# Coulson's directionality theorem and the s-character sum rule

## Definitions and conventions

All orbitals are real and belong to one atom at the origin. The valence space is spanned by one s orbital and by three p orbitals that share a radial function,

$$s=\frac{R_s(r)}{\sqrt{4\pi}},\qquad p_\mu=\sqrt{\frac{3}{4\pi}}\;R_p(r)\,\hat r_\mu\qquad(\mu=x,y,z).$$

Here $\hat{\mathbf r}$ is the radial unit vector, and $R_s$ and $R_p$ are continuous and normalised with the weight $r^2\,dr$. With $\mathbf p=(p_x,p_y,p_z)$, a **hybrid** is a normalised combination

$$h_i=a_i\,s+\mathbf b_i\cdot\mathbf p,\qquad a_i^2+|\mathbf b_i|^2=1,$$

whose overall sign is chosen so that $a_i\ge 0$. When neither $a_i$ nor $\mathbf b_i$ vanishes, it can be written

$$h_i=\frac{s+\lambda_i\,\mathbf e_i\cdot\mathbf p}{\sqrt{1+\lambda_i^2}},\qquad \lambda_i=\frac{|\mathbf b_i|}{a_i},\qquad \mathbf e_i=\frac{\mathbf b_i}{|\mathbf b_i|}. \tag{1}$$

The unit vector $\mathbf e_i$ is the **axis** of the hybrid. The number $n_i=\lambda_i^2$ is its **hybridisation index**, as in the symbol $\mathrm{sp}^{n_i}$. Its **s character** is $w_i=a_i^2=1/(1+n_i)$, and its p character is $1-w_i$. A pure p orbital has $w_i=0$ and is counted as $n_i=\infty$.

The angle between two axes is $\theta_{ij}$, and $c_{ij}=\cos\theta_{ij}$. A change of sign of $R_p$ reverses all axes together and leaves these angles unchanged. The triple product $V=\mathbf e_1\cdot(\mathbf e_2\times\mathbf e_3)$ has as its square the Gram determinant of the three axes,

$$V^2=1-c_{12}^2-c_{13}^2-c_{23}^2+2c_{12}c_{13}c_{23}. \tag{2}$$

## Statement

Let $h_1,\dots,h_4$ be four hybrids, of which the first three have $0<\lambda_i<\infty$. Suppose that either of the following premises holds.

- **(O) Orthogonality.** The four hybrids are mutually orthogonal.
- **(D) Shell density.** At every point $\sum_i h_i^2=s^2+p_x^2+p_y^2+p_z^2$, and neither $R_sR_p$ nor $R_s^2-R_p^2$ is identically zero.

**Directionality theorem.** Any two different hybrids of the form (1) in the set obey

$$1+\lambda_i\lambda_j\cos\theta_{ij}=0. \tag{3}$$

The angle between their axes is therefore obtuse. For three such hybrids $i,j,k$ the angles fix the indices:

$$n_i=\lambda_i^2=-\frac{\cos\theta_{jk}}{\cos\theta_{ij}\,\cos\theta_{ik}}. \tag{4}$$

**Sum rule.** The s characters of the complete set add to one:

$$\sum_{i=1}^{4}w_i=\sum_{i=1}^{4}\frac{1}{1+n_i}=1. \tag{5}$$

**The remaining hybrid.** The s character of $h_4$ is fixed by the three angles between the other axes:

$$w_4=1-w_1-w_2-w_3=V^2\,(1-w_1)(1-w_2)(1-w_3). \tag{6}$$

If the three axes are coplanar, $w_4=0$ and $h_4$ is the pure p orbital normal to their plane, the π orbital. Otherwise $0<w_4<1$, and the axis of $h_4$ follows from

$$w_4\lambda_4\,\mathbf e_4=-\sum_{i=1}^{3}w_i\lambda_i\,\mathbf e_i. \tag{7}$$

**Three equal angles.** For $\theta_{12}=\theta_{13}=\theta_{23}=\theta$ and $c=\cos\theta$, equations (4) and (5) give the three hybrids a common index $n$ and s character $w$:

$$n=-\frac1c,\qquad w=\frac{-c}{1-c},\qquad w_4=\frac{1+2c}{1-c},\qquad n_4=\frac{-3c}{1+2c}. \tag{8}$$

Equation (2) becomes $V^2=(1-c)^2(1+2c)$. Since $V^2\ge0$ and $c<0$, the allowed range is $\pi/2<\theta\le 2\pi/3$. As $\theta\to\pi/2$ the set tends to three p orbitals and the s orbital. At $c=-1/3$ it consists of four $\mathrm{sp}^3$ hybrids, and at $\theta=2\pi/3$ of three $\mathrm{sp}^2$ hybrids and a π orbital.

## First derivation: overlaps and an orthogonal matrix

This derivation starts from premise (O).

### The overlap of two hybrids

The angular integrals

$$\int d\Omega=4\pi,\qquad\int\hat r_\mu\,d\Omega=0,\qquad\int\hat r_\mu\hat r_\nu\,d\Omega=\frac{4\pi}{3}\,\delta_{\mu\nu},$$

together with the radial normalisation, give $\langle s|s\rangle=1$, $\langle s|p_\mu\rangle=0$ and $\langle p_\mu|p_\nu\rangle=\delta_{\mu\nu}$. The radial integral of $R_sR_p$ drops out because it multiplies a vanishing angular factor. Hence

$$\langle h_i|h_j\rangle=a_ia_j+\mathbf b_i\cdot\mathbf b_j=\frac{1+\lambda_i\lambda_j c_{ij}}{\sqrt{(1+n_i)(1+n_j)}}, \tag{9}$$

where the last form applies to hybrids of the form (1). The overlap vanishes when the numerator does, which is (3). Both $\lambda_i$ and $\lambda_j$ are positive, so $c_{ij}<0$.

### The indices

For three hybrids, (3) supplies three equations,

$$\lambda_i\lambda_j=-\frac1{c_{ij}},\qquad\lambda_i\lambda_k=-\frac1{c_{ik}},\qquad\lambda_j\lambda_k=-\frac1{c_{jk}}.$$

Multiplying the first two and dividing by the third removes $\lambda_j$ and $\lambda_k$ and leaves $\lambda_i^2=-c_{jk}/(c_{ij}c_{ik})$. This is (4).

The step can be reversed. Take any three axes with pairwise obtuse angles and define the indices by (4). All three are positive, and $n_in_j=1/c_{ij}^2$. The positive roots then satisfy $\lambda_i\lambda_j=-1/c_{ij}$, so the three hybrids are orthogonal by (9). Their orthogonal complement in the four-dimensional valence space is one-dimensional. A fourth hybrid therefore exists and is unique up to sign.

### The sum rule

Arrange the coefficients in the $4\times4$ matrix $C$ whose $i$th row is $(a_i,b_{ix},b_{iy},b_{iz})$. By (9), orthonormality of the hybrids reads $CC^{\mathsf T}=\mathbf 1$. A square matrix with a right inverse has the same matrix as its left inverse, so $C^{\mathsf T}C=\mathbf 1$: the columns are orthonormal as well. The s–s element, the s–p elements and the p–p block of this equation are

$$\sum_{i=1}^4a_i^2=1,\qquad\sum_{i=1}^4a_i\mathbf b_i=\mathbf 0,\qquad\sum_{i=1}^4\mathbf b_i\mathbf b_i^{\mathsf T}=\mathbf 1. \tag{10}$$

The first relation is the sum rule (5). Since $w_1,w_2,w_3$ are positive, it implies $w_4<1$. For a hybrid of the form (1), $a_i\mathbf b_i=w_i\lambda_i\mathbf e_i$, so the second relation is (7) whenever $w_4>0$.

### The fourth hybrid

Let $B$ be the $3\times3$ matrix with rows $\mathbf b_1,\mathbf b_2,\mathbf b_3$, and let $\mathbf a$ be the column $(a_1,a_2,a_3)^{\mathsf T}$. Orthonormality of the first three hybrids reads

$$BB^{\mathsf T}=\mathbf 1-\mathbf a\mathbf a^{\mathsf T}.$$

The matrix on the right has the eigenvalue $1-|\mathbf a|^2$ along $\mathbf a$ and the eigenvalue 1 twice in the plane normal to $\mathbf a$. Taking determinants gives

$$(\det B)^2=1-w_1-w_2-w_3=w_4.$$

Each row of $B$ is $\sqrt{1-w_i}\,\mathbf e_i$, so $(\det B)^2=V^2(1-w_1)(1-w_2)(1-w_3)$. This proves (6).

The three factors $1-w_i$ are positive, so $w_4=0$ is equivalent to $V=0$, that is, to coplanar axes. In that case $a_4=0$, and (9) reduces to $\mathbf b_4\cdot\mathbf b_i=0$ for $i=1,2,3$. Three pairwise obtuse axes cannot lie on one line, so they span their plane, and $\mathbf b_4$ is its unit normal.

## Second derivation: multipoles of the density and interpolation

This derivation starts from premise (D). It evaluates no overlap between hybrids and uses no result of the first derivation.

### The multipole conditions

Define a scalar, a vector and a symmetric tensor,

$$W=\sum_{i=1}^4w_i,\qquad\mathbf d=\sum_{i=1}^4a_i\mathbf b_i,\qquad M=\sum_{i=1}^4\mathbf b_i\mathbf b_i^{\mathsf T}.$$

Each hybrid is normalised, so $\operatorname{tr}M=4-W$, and the traceless part of $M$ is $Q=M-\tfrac13(4-W)\,\mathbf 1$. The value of a hybrid at a point is $(a_iR_s+\sqrt3\,R_p\,\mathbf b_i\cdot\hat{\mathbf r})/\sqrt{4\pi}$. Squaring and adding gives

$$4\pi\sum_ih_i^2=WR_s^2+(4-W)R_p^2+2\sqrt3\,R_sR_p\,\mathbf d\cdot\hat{\mathbf r}+3R_p^2\,\hat{\mathbf r}\cdot Q\hat{\mathbf r}.$$

Because $|\hat{\mathbf r}|=1$, the shell density $\rho_0=s^2+p_x^2+p_y^2+p_z^2$ is spherical, with $4\pi\rho_0=R_s^2+3R_p^2$. The difference is

$$4\pi\Big(\sum_ih_i^2-\rho_0\Big)=(W-1)(R_s^2-R_p^2)+2\sqrt3\,R_sR_p\,\mathbf d\cdot\hat{\mathbf r}+3R_p^2\,\hat{\mathbf r}\cdot Q\hat{\mathbf r}. \tag{11}$$

On each sphere about the nucleus the three terms are spherical harmonics of degree 0, 1 and 2. These are linearly independent, so under (D) each term vanishes separately. Each of the three radial factors is nonzero at some radius, and therefore

$$W=1,\qquad\mathbf d=\mathbf 0,\qquad M=\mathbf 1. \tag{12}$$

The monopole condition $W=1$ is the sum rule (5), and it implies $w_4<1$. The dipole condition is (7) whenever $w_4>0$. The next four steps treat $w_4>0$, and the last step treats $w_4=0$.

### Four weighted points

Assign to each hybrid the point $\mathbf v_i=\lambda_i\mathbf e_i$ in an auxiliary three-dimensional space, with the weight $w_i$. Since $\mathbf b_i=a_i\mathbf v_i$, the conditions (12) become

$$\sum_iw_i=1,\qquad\sum_iw_i\mathbf v_i=\mathbf 0,\qquad\sum_iw_i\mathbf v_i\mathbf v_i^{\mathsf T}=\mathbf 1.$$

Take two affine functions, $f(\mathbf v)=\alpha+\boldsymbol\beta\cdot\mathbf v$ and $g(\mathbf v)=\alpha'+\boldsymbol\beta'\cdot\mathbf v$. In the weighted sum of their product the terms linear in $\mathbf v_i$ cancel, and what remains is

$$\sum_iw_i\,f(\mathbf v_i)\,g(\mathbf v_i)=\alpha\alpha'+\boldsymbol\beta\cdot\boldsymbol\beta'. \tag{13}$$

If the four points lay in one plane, some $f$ with $\boldsymbol\beta\ne\mathbf 0$ would vanish at all of them. With $g=f$, the left side of (13) would then be zero and the right side positive. The points are therefore the vertices of a tetrahedron of nonzero volume.

### The interpolating functions

For each vertex $i$ there is one affine function $f_i=\alpha_i+\boldsymbol\beta_i\cdot\mathbf v$ that equals 1 at $\mathbf v_i$ and vanishes on the opposite face. With $f=f_i$, a single term survives on the left of (13):

$$w_i\,(\alpha'+\boldsymbol\beta'\cdot\mathbf v_i)=\alpha_i\alpha'+\boldsymbol\beta_i\cdot\boldsymbol\beta'.$$

This holds for every $\alpha'$ and $\boldsymbol\beta'$. Comparison of coefficients gives $\alpha_i=w_i$ and $\boldsymbol\beta_i=w_i\mathbf v_i$, so that

$$f_i(\mathbf v)=w_i\,(1+\mathbf v_i\cdot\mathbf v). \tag{14}$$

By construction $f_i(\mathbf v_j)=0$ for $j\ne i$. As $w_i>0$, it follows that $\mathbf v_i\cdot\mathbf v_j=-1$, which is (3).

### The indices

Subtracting $\mathbf v_k\cdot\mathbf v_j=-1$ from $\mathbf v_k\cdot\mathbf v_i=-1$ shows that $\mathbf v_k$ is perpendicular to the edge $\mathbf v_i-\mathbf v_j$. The two ends of that edge thus have equal projections on $\mathbf e_k$:

$$\lambda_ic_{ik}=\lambda_jc_{jk}.$$

Inserting $\lambda_j=\lambda_ic_{ik}/c_{jk}$ into $\lambda_i\lambda_jc_{ij}=-1$ gives $\lambda_i^2\,c_{ij}c_{ik}/c_{jk}=-1$, which is (4).

### The fourth hybrid from a volume

By (14), the face through $\mathbf v_1,\mathbf v_2,\mathbf v_3$ lies in the plane $1+\mathbf v_4\cdot\mathbf v=0$, at the distance $1/\lambda_4$ from the origin. Put

$$T=\mathbf v_1\cdot(\mathbf v_2\times\mathbf v_3),\qquad\mathbf N=(\mathbf v_2-\mathbf v_1)\times(\mathbf v_3-\mathbf v_1).$$

The pyramid with this face as base and the origin as apex has volume $|T|/6$ and base area $|\mathbf N|/2$. Its height is $|T|/|\mathbf N|$, and so

$$n_4=\frac{|\mathbf N|^2}{T^2},\qquad w_4=\frac{T^2}{T^2+|\mathbf N|^2}.$$

Write $m_i=1+n_i$. The products $\mathbf v_i\cdot\mathbf v_i=m_i-1$ and $\mathbf v_i\cdot\mathbf v_j=-1$ give the two edges in $\mathbf N$ the squared lengths $m_1+m_2$ and $m_1+m_3$ and the scalar product $m_1$. Lagrange's identity then yields

$$|\mathbf N|^2=(m_1+m_2)(m_1+m_3)-m_1^2=m_1m_2+m_1m_3+m_2m_3.$$

The Gram determinant of $\mathbf v_1,\mathbf v_2,\mathbf v_3$ is

$$T^2=n_1n_2n_3-n_1-n_2-n_3-2=m_1m_2m_3-|\mathbf N|^2.$$

Hence $w_4=T^2/(m_1m_2m_3)$. Since also $T^2=n_1n_2n_3V^2$ and $n_i/m_i=1-w_i$, this is (6). In particular, $w_4>0$ requires $V\ne0$.

### The planar case

If $w_4=0$, then $\mathbf b_4$ is a unit vector $\mathbf u$. The condition $\mathbf u\cdot M\mathbf u=1$ becomes $\sum_{i=1}^3(\mathbf u\cdot\mathbf b_i)^2=0$. The first three axes therefore lie in the plane normal to $\mathbf u$, and (6) holds with $V=0$.

The fourth hybrid contributes nothing to $W$, to $\mathbf d$, or to the part of $M$ that acts in this plane. Equation (13) consequently holds for affine functions on the plane, summed over three points. The argument that excluded four coplanar points now excludes three collinear ones. The functions that equal 1 at one corner of the triangle and vanish on the opposite side are again (14), and (3) and (4) follow by the same steps.

## What each route assumes

**Both routes** use one centre, real coefficients, and a space of one s and three p orbitals with a common p radial function. Neither uses a Hamiltonian or an energy criterion. The angles in both are angles between hybrid axes; to identify them with angles between bonds is a further premise.

**The first route** assumes orthogonality and places no condition on the radial functions beyond normalisation. Its premises enter in stages: (3) needs two orthogonal hybrids, (4) needs three, and (5) needs the complete set, because $C$ must be square. It also proves that a set exists for any three pairwise obtuse axes. If two hybrids of equal s character have an overlap $S$, equation (9) gives $S=w+(1-w)c$, or

$$w=\frac{S-c}{1-c}. \tag{15}$$

The angle thus fixes $w$ once $S$ is specified, and (8) is the case $S=0$.

**The second route** assumes that four normalised hybrids, counted with equal weight, reproduce the shell density point by point. It needs all four from the start, and it obtains the sum rule first and the directionality theorem afterwards. Its condition on $R_s^2-R_p^2$ cannot be dropped. Take four hybrids with regular tetrahedral axes and any common $\lambda$, for which $\mathbf d=\mathbf 0$ and $Q=0$. If $R_s=R_p$, the right side of (11) vanishes for every $\lambda$, whereas (3) and (5) require $\lambda^2=3$.

**The two premises are equivalent** when the radial conditions in (D) hold. Premise (O) gives (10), which makes the right side of (11) vanish. Conversely, (D) gives $\mathbf v_i\cdot\mathbf v_j=-1$, and in the planar case also $\mathbf b_4\cdot\mathbf b_i=0$, so every overlap (9) between different hybrids vanishes.

## Example: a buckled layer of group-15 atoms

As a model of a layer of the grey-arsenic or bismuth kind, take a buckled honeycomb net with lattice constant $L$, whose two sublattices lie a height $\Delta$ apart. Three orthogonal hybrids on each atom are assumed to point along its three bonds. Each is assumed to hold one electron, and the fourth hybrid holds the remaining two as a lone pair. The bond angles of 95°, 96° and 97° are assumed parameters, and all results below belong to this model.

An atom of the upper sublattice has its neighbours at the horizontal distance $L/\sqrt3$, at azimuths $2\pi/3$ apart, and lower by $\Delta$. With the bond length $\ell$ given by $\ell^2=\Delta^2+L^2/3$,

$$c=\frac{\Delta^2-L^2/6}{\ell^2},\qquad1+2c=\frac{3\Delta^2}{\ell^2},\qquad1-c=\frac{L^2}{2\ell^2}.$$

Equation (8) then expresses the s character of the lone pair through the buckling:

$$w_4=6\left(\frac{\Delta}{L}\right)^2,\qquad 0\le\frac{\Delta}{L}<\frac1{\sqrt6}. \tag{16}$$

For $\Delta>0$ the horizontal components in (7) cancel. The lone pair points along the layer normal, away from the neighbours, and its angle to each bond obeys $\cos\theta_{14}=-\Delta/\ell=-\sqrt{(1+2c)/3}$.

Define the s population $q_s$ as the sum of the s characters weighted by the occupations. By the sum rule, $q_s=3w+2w_4=1+w_4$, and the p population is $5-q_s=4-w_4$.

| Bond angle $\theta$ | 95° | 96° | 97° |
|---|---|---|---|
| Bond index $n$ | 11.5 | 9.57 | 8.21 |
| Bond s character $w$ | 0.0802 | 0.0946 | 0.109 |
| Lone-pair s character $w_4$ | 0.759 | 0.716 | 0.674 |
| Lone-pair index $n_4$ | 0.317 | 0.396 | 0.483 |
| Buckling $\Delta/L$ | 0.356 | 0.345 | 0.335 |
| Angle $\theta_{14}$ | 121.6° | 120.9° | 120.1° |
| s population $q_s$ | 1.76 | 1.72 | 1.67 |

At all three angles the lone-pair hybrid contains more than half of the s orbital. Differentiation of (8) gives

$$\frac{dw_4}{d\theta}=-\frac{3\sin\theta}{(1-\cos\theta)^2},$$

so opening the angle transfers s character from the lone pair to the bonds. At 96° the lone pair loses it at the rate of 0.0427 per degree. At the same angle, an assumed overlap $S$ of 0.05 between the bond hybrids, in place of orthogonality, would change their s character from 0.0946 to 0.140, by (15).

How is the s orbital shared between the lone pair and the bonds over the whole allowed range of angles? The plot shows that, for the orthogonal hybrids of (8), $w_4$ falls from 1 to 0 while $w$ rises from 0 to 1/3, and that the two cross at the $\mathrm{sp}^3$ value 1/4 at $\theta$ = 109.5°. The third curve is $w$ from (15) with the overlap $S$ held at 0.05, which lies above the orthogonal result at every angle.

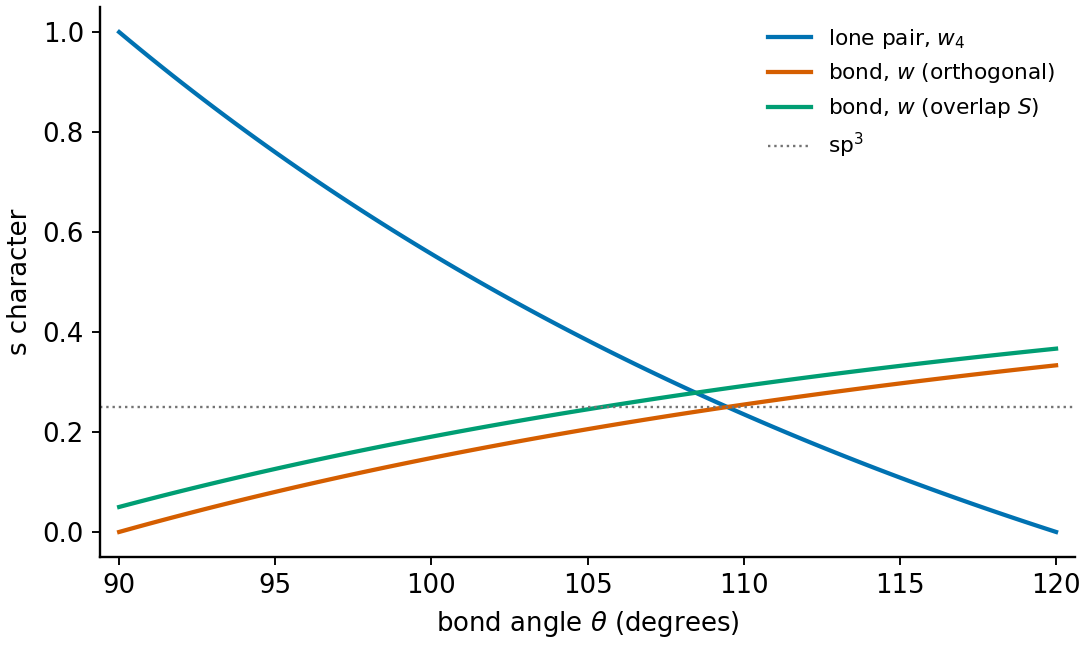

For a distorted site with orthogonal hybrids, assume that $\theta_{12}$, $\theta_{13}$ and $\theta_{23}$ are 95°, 96° and 97° respectively. Equation (4) can be written $n_i=c_{jk}^2/|c_{12}c_{13}c_{23}|$, so the hybrid opposite the widest angle has the largest index. The indices $n_1,n_2,n_3$ are 13.4, 9.84 and 6.84, and the s characters are 0.0696, 0.0922 and 0.128. The sum rule leaves 0.711 for the lone pair. Equation (2) gives 0.964 for $V^2$, and with it the product form in (6) gives the same s character, 0.711.